# Logarithmic threshold drift from a tunnelling front

A positive gate voltage fills the channel of an n-channel MOS transistor with electrons. When some of them tunnel into traps in the gate oxide, their charge raises the threshold voltage. The eight problems below derive how this shift grows with time and evaluate it for a model of a 4H-SiC transistor with a nitrided oxide under a 1 ms gate pulse.

## Conventions and premises

The coordinate $x$ runs from the semiconductor–oxide interface at $x=0$ to the gate at $x=t_{ox}$. The oxide has the uniform permittivity $\varepsilon_{ox}$, and its capacitance per area is $C_{ox}=\varepsilon_{ox}/t_{ox}$. The elementary charge $q$ is positive, so an electron carries $-q$. The gate pulse starts at $t=0$, and $\Delta V_T$ is the threshold voltage at time $t$ minus its value before the pulse.

- **P1, geometry.** The structure is planar, the gate is an equipotential, and the trapped charge is a continuous density that does not vary along the interface.
- **P2, traps.** The oxide contains traps of uniform volume density $N_t$. Each holds at most one electron, and all are empty at $t=0$.
- **P3, kinetics.** During the pulse an empty trap captures an electron from the channel at a rate that is constant in time. A filled trap keeps its electron, and no trap exchanges electrons with the gate.
- **P4, tunnelling.** The channel electrons have a single energy of motion along $x$, which lies a constant amount $\Phi$ below the oxide conduction band edge. Their effective mass in the oxide is $m_{ox}$. The capture rate is proportional to the probability density of the decaying wave at the trap, with the same factor for all traps.
- **P5, read-out.** Threshold is reached at a fixed surface potential, with a fixed charge in the semiconductor and its interface states. It is read with the occupancy of the oxide traps frozen at its value at time $t$.

Problems 1 to 5 use these premises as they stand. Problem 6 relaxes the constant barrier of P4, and Problem 7 relaxes the constant rate of P3.

## Problem 1. The threshold shift of trapped charge

A sheet of $n$ trapped electrons per area lies at depth $x_0$ in the oxide. Find the threshold shift, and generalise it to a volume density $n_t(x)$ of trapped electrons.

### Solution

Compare the structure at threshold with and without the sheet. By P5 the semiconductor is in the same state in both cases, so the potential and the field at the interface are the same. Let $\delta E(x)$ be the difference in the $x$ component of the field. It vanishes between the interface and the sheet, and by Gauss's law it jumps at the sheet by the sheet charge divided by the permittivity:

$$\delta E(x)=\begin{cases}0, & 0<x<x_0,\\ -qn/\varepsilon_{ox}, & x_0<x<t_{ox}.\end{cases}$$

The gate potential needed to reach threshold therefore changes by

$$\Delta V_T=-\int_0^{t_{ox}}\delta E\,dx=\frac{qn\,(t_{ox}-x_0)}{\varepsilon_{ox}}=\frac{qn}{C_{ox}}\left(1-\frac{x_0}{t_{ox}}\right).$$

The shift is positive for trapped electrons. A sheet at the interface gives $qn/C_{ox}$, and a sheet at the gate gives zero.

Gauss's law is linear, so the shifts of the sheets $n_t(x)\,dx$ add:

$$\Delta V_T=\frac{q}{C_{ox}}\int_0^{t_{ox}}n_t(x)\,w(x)\,dx,\qquad w(x)=1-\frac{x}{t_{ox}}. \tag{1}$$

The weight $w$ falls linearly from 1 at the interface to 0 at the gate.

## Problem 2. The capture time at depth $x$

Use P4 to find how the capture time $\tau(x)$, the inverse of the capture rate, depends on depth. How much deeper does a trap lie if it captures ten times more slowly?

### Solution

Inside the barrier the Schrödinger equation for the motion along $x$ reads

$$\frac{\hbar^2}{2m_{ox}}\frac{d^2\psi}{dx^2}=\Phi\,\psi .$$

Its decaying solution is $\psi(x)=\psi(0)\,e^{-\kappa x}$ with $\kappa=\sqrt{2m_{ox}\Phi}/\hbar$. The capture rate follows the probability density $|\psi|^2$, which falls as $e^{-2\kappa x}$. With $\tau_0$ for the capture time of a trap at the interface,

$$\tau(x)=\tau_0\,e^{x/\lambda},\qquad \lambda=\frac{1}{2\kappa}=\frac{\hbar}{2\sqrt{2m_{ox}\Phi}}. \tag{2}$$

The tunnelling length $\lambda$ is thus the decay length of the probability density, which is half that of the amplitude. The supply of channel electrons and the strength of their coupling to a trap are both contained in $\tau_0$.

Two traps a distance $\Delta x$ apart have capture times in the ratio $e^{\Delta x/\lambda}$. A factor of ten corresponds to $\Delta x=\lambda\ln 10$. Because the traps are uniform in depth, each decade of capture time that lies within the oxide contains the same number of traps per area, $N_t\lambda\ln 10$.

## Problem 3. The tunnelling front

Find the probability $f(x,t)$ that a trap at depth $x$ is filled at time $t$. Show that the profile moves into the oxide without changing its shape, and find its position and its width between $f=9/10$ and $f=1/10$.

### Solution

By P3 a trap fills at the rate $1/\tau(x)$ as long as it is empty, and it does not empty again. The rate equation is

$$\frac{\partial f}{\partial t}=\frac{1-f}{\tau(x)} .$$

With the initial condition $f(x,0)=0$ from P2 and the capture time (2), its solution is

$$f(x,t)=1-\exp\left(-\frac{t}{\tau_0}\,e^{-x/\lambda}\right). \tag{3}$$

Define the front $x_f$ as the depth at which the capture time equals the elapsed time, $\tau(x_f)=t$. Then $t/\tau_0=e^{x_f/\lambda}$, and (3) becomes

$$f=1-\exp\left(-e^{-u}\right),\qquad u=\frac{x-x_f}{\lambda},\qquad x_f=\lambda\ln\frac{t}{\tau_0}. \tag{4}$$

Depth and time enter through the single variable $u$, so the profile is a fixed curve carried along with $x_f$. The front lies inside the oxide for $\tau_0<t<\tau_0e^{t_{ox}/\lambda}$. It advances by $\lambda\ln 10$ in each decade of time, and its speed is $dx_f/dt=\lambda/t$. Since $t\,\partial u/\partial t=-1$ and $\lambda\,\partial u/\partial x=1$, the rigid motion can also be written as

$$t\,\frac{\partial f}{\partial t}=-\lambda\,\frac{\partial f}{\partial x}. \tag{5}$$

At the front itself the occupancy is $1-1/e$ = 0.632. Behind the front it tends to 1, and ahead of it it tends to 0 as $e^{-u}$.

Solving (4) for $u$ gives $u=-\ln[-\ln(1-f)]$. The distance between the points with $f=9/10$ and $f=1/10$ is therefore

$$\delta x=\lambda\ln\frac{\ln 10}{\ln(10/9)},$$

which is 3.08 times $\lambda$. The width stays constant while $x_f$ grows, so the ratio $\delta x/x_f$ falls as $1/\ln(t/\tau_0)$.

## Problem 4. The drift law for a sharp front

Replace the profile by a step, with all traps filled for $x<x_f$ and all empty beyond.

(a) Find $\Delta V_T(t)$.

(b) Find the slope per decade of time and the value reached when the front arrives at the gate.

(c) Express $N_t$ through two threshold readings taken at the times $t_1$ and $t_2$.

### Solution

**(a)** Put $n_t=N_t$ for $x<x_f$ and $n_t=0$ beyond into (1):

$$\Delta V_T=\frac{qN_t}{C_{ox}}\int_0^{x_f}\left(1-\frac{x}{t_{ox}}\right)dx=\frac{qN_t}{C_{ox}}\left(x_f-\frac{x_f^2}{2t_{ox}}\right).$$

Under P1 to P5 and the step replacement, the drift law is

$$\boxed{\Delta V_T=\frac{qN_t\,x_f}{C_{ox}}\left(1-\frac{x_f}{2t_{ox}}\right),\qquad x_f=\lambda\ln\frac{t}{\tau_0}} \tag{6}$$

for $0<x_f<t_{ox}$. The product $N_tx_f$ is the number of trapped electrons per area. The bracket is the weight $w$ at the centroid of the filled layer, which lies at $x_f/2$.

**(b)** Introduce the voltage scale and the reduced time

$$V_\lambda=\frac{qN_t\lambda}{C_{ox}},\qquad s=\frac{t}{\tau_0}.$$

In these terms (6) is a quadratic in $\ln s$:

$$\Delta V_T=V_\lambda\left[\ln s-\frac{\lambda}{2t_{ox}}(\ln s)^2\right].$$

Differentiating with respect to $\log_{10}t$ gives the slope per decade,

$$S=\frac{d\,\Delta V_T}{d\log_{10}t}=V_\lambda\,(\ln 10)\left(1-\frac{x_f}{t_{ox}}\right). \tag{7}$$

The slope carries the weight at the front, where new charge is being added, whereas the total shift carries the weight at the centroid. For $x_f\ll t_{ox}$ both weights tend to 1, and the drift becomes the logarithmic law $\Delta V_T\approx V_\lambda\ln(t/\tau_0)$.

As $x_f$ approaches $t_{ox}$, the slope (7) goes to zero and the shift reaches $qN_tt_{ox}/(2C_{ox})$. All traps of the step profile are then filled, so the shift stays at this value at later times.

**(c)** Let $x_1$ and $x_2$ be the front positions at $t_1$ and $t_2$, both inside the oxide, and let $x_m=(x_1+x_2)/2$. Subtracting (6) at the two times and factoring the difference of squares gives

$$\Delta V_T(t_2)-\Delta V_T(t_1)=\frac{qN_t}{C_{ox}}\,(x_2-x_1)\left(1-\frac{x_m}{t_{ox}}\right).$$

With $x_2-x_1=\lambda\ln(t_2/t_1)$ this yields

$$N_t=\frac{C_{ox}\,[\Delta V_T(t_2)-\Delta V_T(t_1)]}{q\lambda\,\ln(t_2/t_1)\,(1-x_m/t_{ox})}. \tag{8}$$

The time $\tau_0$ enters (8) through $x_m/t_{ox}$ and drops out in the limit $x_m\ll t_{ox}$. In that limit the two readings fix the product $N_t\lambda$, and a value of $\lambda$ is needed to obtain $N_t$.

## Problem 5. The width of the front

Let $\Delta V_{sm}(t)$ be the shift obtained from (1) with the smooth profile, $n_t=N_tf$. Evaluate it for $0<x_f<t_{ox}$, bound any remainder, and compare it with (6).

### Solution

Continue (4) to all real $x$ and write $f$ as the step of Problem 4 plus a deviation

$$g(u)=\begin{cases}-\exp(-e^{-u}), & u<0,\\ 1-\exp(-e^{-u}), & u>0.\end{cases}$$

The step gives (6). Because the weight $w=1-x_f/t_{ox}-\lambda u/t_{ox}$ is linear in $u$, the contribution of $g$ over the whole axis is fixed by the integrals of $g$ and $ug$.

**The two integrals.** On either side of $u=0$ the derivative of $g$ is $-p(u)$, with $p=e^{-u}\exp(-e^{-u})$. Integrate by parts on each half-axis. The boundary terms $u^kg/k$ vanish at $u=0$ and at infinity, so for $k=1,2$

$$\int_{-\infty}^{\infty}u^{k-1}g\,du=\frac1k\int_{-\infty}^{\infty}u^kp\,du=\frac1k\int_0^\infty(-\ln z)^k e^{-z}\,dz ,$$

where $z=e^{-u}$. The last integral is $(-1)^k$ times the $k$th derivative of the gamma function at 1. These derivatives are $\Gamma'(1)=-\gamma$ and $\Gamma''(1)=\gamma^2+\pi^2/6$, with Euler's constant $\gamma$ = 0.5772. Hence

$$\int_{-\infty}^{\infty}g\,du=\gamma,\qquad \int_{-\infty}^{\infty}u\,g\,du=\frac12\left(\gamma^2+\frac{\pi^2}{6}\right).$$

**The shift.** With $dx=\lambda\,du$, the deviation contributes

$$\int_{-\infty}^{\infty}g\,w\,dx=\gamma\lambda\left(1-\frac{x_f}{t_{ox}}\right)-\frac{\lambda^2}{2t_{ox}}\left(\gamma^2+\frac{\pi^2}{6}\right).$$

Add this to the step term $x_f-x_f^2/(2t_{ox})$ and collect the terms in $\bar x=x_f+\gamma\lambda$:

$$\Delta V_{sm}=\frac{qN_t}{C_{ox}}\left[\bar x\left(1-\frac{\bar x}{2t_{ox}}\right)-\frac{\pi^2\lambda^2}{12\,t_{ox}}+\rho\right]. \tag{9}$$

The remainder $\rho$ removes the parts of the integral that lie outside the oxide:

$$\rho=\int_{-\infty}^{0}(1-f)\left(1-\frac{x}{t_{ox}}\right)dx+\int_{t_{ox}}^{\infty}f\left(\frac{x}{t_{ox}}-1\right)dx .$$

**The bound.** Both integrands are positive. In the first, put $y=-x/\lambda$ and use $e^y\ge1+y$, which gives $1-f\le e^{-s}e^{-sy}$. In the second, use $f\le e^{-u}$. Integrating these two exponentials gives

$$0<\rho\le\lambda\,e^{-s}\left(\frac1s+\frac{\lambda}{t_{ox}s^2}\right)+\frac{\lambda^2}{t_{ox}}\,e^{-(t_{ox}-x_f)/\lambda}. \tag{10}$$

The remainder is thus exponentially small when $t\gg\tau_0$ and $t_{ox}-x_f\gg\lambda$.

**Comparison.** The first term in (9) is the law (6) with the front moved deeper by $\gamma\lambda$, which amounts to replacing $\tau_0$ by $\tau_0e^{-\gamma}$. The second term is independent of time. To first order in $\lambda$ at fixed $x_f$, the smooth front adds $\gamma V_\lambda(1-x_f/t_{ox})$ to (6). This addition is less than the fraction $\gamma/\ln s$ of (6), so the step replacement is justified for $\ln(t/\tau_0)\gg1$.

## Problem 6. A barrier tilted by the gate field

During the pulse let the oxide carry a uniform, constant field of magnitude $E_{ox}$, directed from the gate to the semiconductor. Keep the exponential factor of the WKB wave and leave $\tau_0$ unchanged. Find the new position $x_E$ of the front.

### Solution

The potential energy of an electron falls towards the gate, so the barrier at depth $x$ is

$$\Phi-qE_{ox}x=\Phi\left(1-\frac{x}{L}\right),\qquad L=\frac{\Phi}{qE_{ox}}.$$

For $x<L$ the local decay constant is $\kappa\sqrt{1-x/L}$. The WKB exponent of the probability density is twice its integral, so $\tau(x)=\tau_0e^{W(x)}$ with

$$W(x)=\frac1\lambda\int_0^x\sqrt{1-\frac{x'}{L}}\,dx'=\frac{2L}{3\lambda}\left[1-\left(1-\frac{x}{L}\right)^{3/2}\right].$$

The front is again the depth at which $\tau=t$, which means $W(x_E)=\ln s=x_f/\lambda$. Here $x_f$ keeps its meaning from (4). Solving for $x_E$ and expanding in $x_f/L$ gives

$$x_E=L\left[1-\left(1-\frac{3x_f}{2L}\right)^{2/3}\right]=x_f+\frac{x_f^2}{4L}+\dots \tag{11}$$

This holds for $x_f<2L/3$, which keeps the front under the barrier, and for $x_E<t_{ox}$. Since $W(x)<x/\lambda$ for $0<x<L$, the tilted barrier lets the front run deeper than the flat one.

The electrostatics of Problem 1 does not involve the barrier. The sharp-front shift is therefore (6) with $x_E$ in place of $x_f$, and the relative change of the depth is $x_f/(4L)$ to leading order.

## Problem 7. Feedback on the channel

Let $V_{ov}$ be the constant gate voltage of the pulse minus the initial threshold voltage. Assume that the surface potential stays at its threshold value while the channel is on, so that the channel holds

$$n_s=\frac{C_{ox}}{q}\,(V_{ov}-\Delta V_T)$$

electrons per area. Take the flat barrier and a capture rate proportional to $n_s$, with $\tau_0$ referring to the initial $n_s$. Bound the resulting shift $\Delta V_{fb}(t)$, given that $\Delta V_{sm}(t)<V_{ov}$.

### Solution

All capture rates are multiplied by the same factor $r(t)=1-\Delta V_{fb}(t)/V_{ov}$. Define an effective time $\theta$, in terms of which the rate equation takes its earlier form:

$$\theta(t)=\int_0^t r(t')\,dt',\qquad \frac{\partial f}{\partial\theta}=\frac{1-f}{\tau(x)} .$$

The profile is then (3) with $\theta$ in place of $t$, and $\Delta V_{fb}(t)=\Delta V_{sm}(\theta)$.

Next bound the slope of $\Delta V_{sm}$. Equations (1) and (5) give

$$\frac{d\,\Delta V_{sm}}{d\ln t}=V_\lambda\int_0^{t_{ox}}\left(-\frac{\partial f}{\partial x}\right)w\,dx .$$

The factor $-\partial f/\partial x$ is positive and integrates to $f(0,t)-f(t_{ox},t)$, which is less than 1. The weight lies between 0 and 1. The slope therefore lies between 0 and $V_\lambda$.

Because $r\le1$, we have $\theta\le t$, and so $\Delta V_{fb}(t)\le\Delta V_{sm}(t)$. It follows that up to the time $t$ the factor $r$ is at least

$$r_{min}=1-\frac{\Delta V_{sm}(t)}{V_{ov}},$$

so that $\theta\ge r_{min}t$. The logarithms of $t$ and $\theta$ differ by at most $\ln(1/r_{min})$, and multiplying by the largest slope gives

$$0\le\Delta V_{sm}(t)-\Delta V_{fb}(t)\le V_\lambda\ln\frac{1}{r_{min}}. \tag{12}$$

The feedback thus lowers the smooth-front shift by at most $V_\lambda\ln(1/r_{min})$.

## Problem 8. A nitrided oxide on 4H-SiC under a 1 ms gate pulse

A model 4H-SiC transistor with a nitrided gate oxide receives one positive gate pulse of length $t_p$ = 1 ms. The model obeys P1 to P5 and has the assumed parameters below. The semiconductor and the nitridation enter through the assumed values of $\Phi$, $\tau_0$ and $N_t$, and all results that follow are those of the model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Oxide thickness | $t_{ox}$ | 50 nm |
| Relative permittivity of the oxide | $\varepsilon_{ox}/\varepsilon_0$ | 3.9 |
| Barrier height | $\Phi$ | 2.7 eV |
| Tunnelling mass over free electron mass | $m_{ox}/m_e$ | 0.4 |
| Trap density | $N_t$ | 10¹⁸ cm$^{-3}$ |
| Capture time at the interface | $\tau_0$ | 0.1 ns |
| Initial overdrive | $V_{ov}$ | 12 V |
| Oxide field for the tilted barrier | $E_{ox}$ | 3 MV/cm |

(a) Find the depth of the front and the threshold shift at the end of the pulse.

(b) Follow the drift through the last three decades of the pulse.

(c) Evaluate the corrections of Problems 5 to 7, one at a time.

(d) Using (6), find the rise in channel resistance at constant mobility, and the largest trap density that keeps the shift within 100 mV.

### Solution

**(a)** The oxide capacitance is $C_{ox}$ = 69.1 nF/cm$^2$. Equation (2) gives the tunnelling length $\lambda$ = 0.0939 nm, so the front advances by 0.216 nm per decade. The voltage scale is $V_\lambda$ = 21.8 mV.

At the end of the pulse $s=t_p/\tau_0$ = 1.0 × 10⁷ and $\ln s$ = 16.1. By (4) the front stands at $x_f$ = 1.51 nm, and its width is $\delta x$ = 0.290 nm. The ratio $x_f/t_{ox}$ is 0.0303, so the condition $0<x_f<t_{ox}$ of (6) is met.

The filled layer holds $N_tx_f$ = 1.51 × 10¹¹ electrons per cm$^2$. Placed at the interface, they would shift the threshold by 351 mV. The centroid weight $1-x_f/(2t_{ox})$ = 0.985 reduces this to

**$\Delta V_T$ = 346 mV.**

The slope (7) at the end of the pulse is $S$ = 48.6 mV per decade.

**(b)** Equations (4), (6) and (9), the last without $\rho$, give the following values.

| Time | $x_f$ (nm) | Sharp front, $\Delta V_T$ (mV) | Smooth front, $\Delta V_{sm}$ (mV) |
|---|---|---|---|
| $10^{-3}\,t_p$ | 0.865 | 199 | 211 |
| $10^{-2}\,t_p$ | 1.08 | 248 | 260 |
| $10^{-1}\,t_p$ | 1.30 | 297 | 309 |
| $t_p$ | 1.51 | 346 | 358 |

The first thousandth of the pulse produces 57.5 % of the final sharp-front shift, which is more than half. The last decade, which takes up nine tenths of the pulse, adds 48.8 mV. Since (6) depends on time through $t/\tau_0$, a tenfold larger $\tau_0$ would lower the final shift by this same amount.

**(c)** *Width of the front.* At the end of the pulse the exponents in (10) are $-s$ and $-(t_{ox}-x_f)/\lambda$, with $(t_{ox}-x_f)/\lambda$ = 516. The remainder $\rho$ lies below the last printed digit, here and in the other rows of the table. Equation (9) exceeds (6) by 12.2 mV, or 3.51 %.

*Tilt of the barrier.* The assumed field gives $L$ = 9 nm, so $x_f<2L/3$ is satisfied. Equation (11) moves the front to $x_E$ = 1.59 nm. The sharp-front shift becomes 362 mV, an increase of 4.68 %.

*Feedback.* The supply factor stays above $r_{min}$ = 0.970. By (12), the feedback lowers the smooth-front shift by at most 0.660 mV.

Each of the three corrections is less than a tenth of the shift given by (6), and the feedback is the smallest.

A nearly straight rise against the logarithm of time, by about 49 mV per decade, is common to the sharp-front law (6), the smooth-front result (9) without $\rho$, and the sharp-front shift with the tilted barrier, all plotted for the assumed parameters. The smooth front lies above (6) by an almost constant offset close to $\gamma V_\lambda$ = 12.6 mV. The correction from the tilt grows with the depth of the front and overtakes this offset only in the last decade of the pulse.

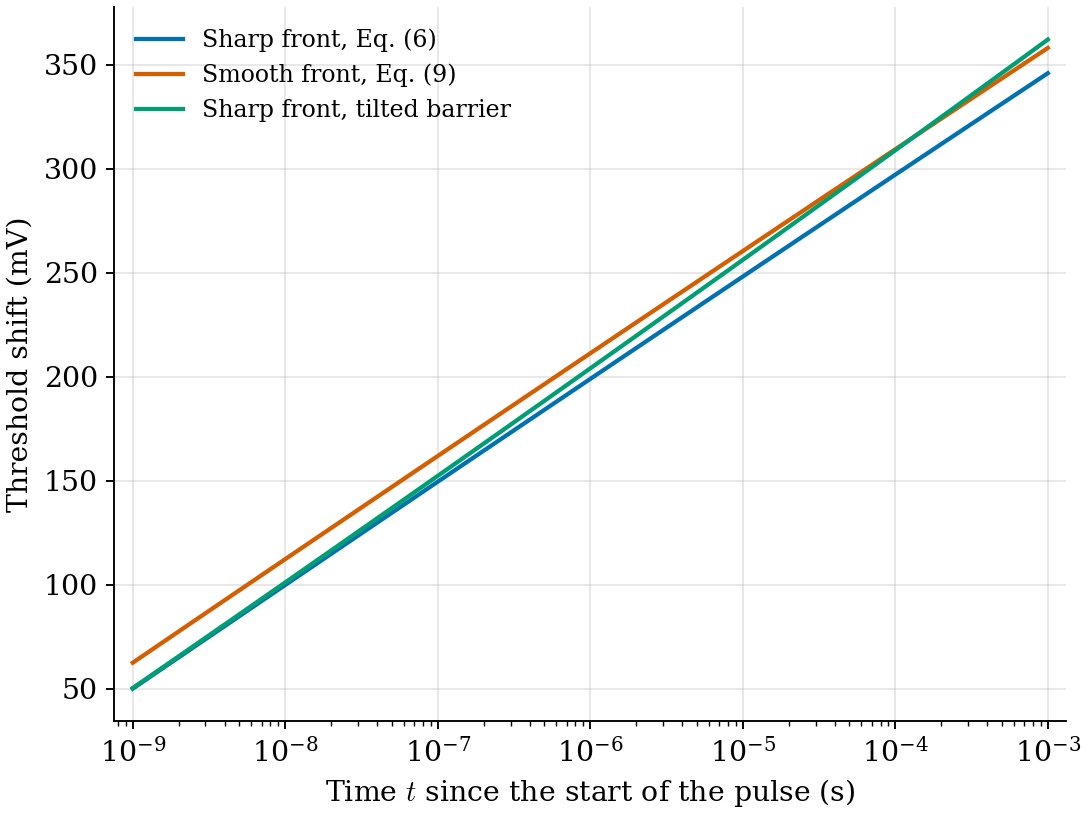

**(d)** At constant mobility and small drain voltage the channel resistance is inversely proportional to $n_s$. During the pulse $n_s$ falls from 5.17 × 10¹² cm$^{-2}$ to 5.02 × 10¹² cm$^{-2}$. The resistance rises by the fraction $\Delta V_T/(V_{ov}-\Delta V_T)$, which is 2.97 %.

In (6) the depth $x_f$ does not depend on $N_t$, so the shift is proportional to the trap density. An allowed shift $V_b$ therefore requires

$$N_t\le\frac{C_{ox}V_b}{q\,x_f\,[1-x_f/(2t_{ox})]} .$$

For $V_b$ = 100 mV after the 1 ms pulse, the trap density of the model oxide must not exceed 2.89 × 10¹⁷ cm$^{-3}$, which is 28.9 % of the assumed value.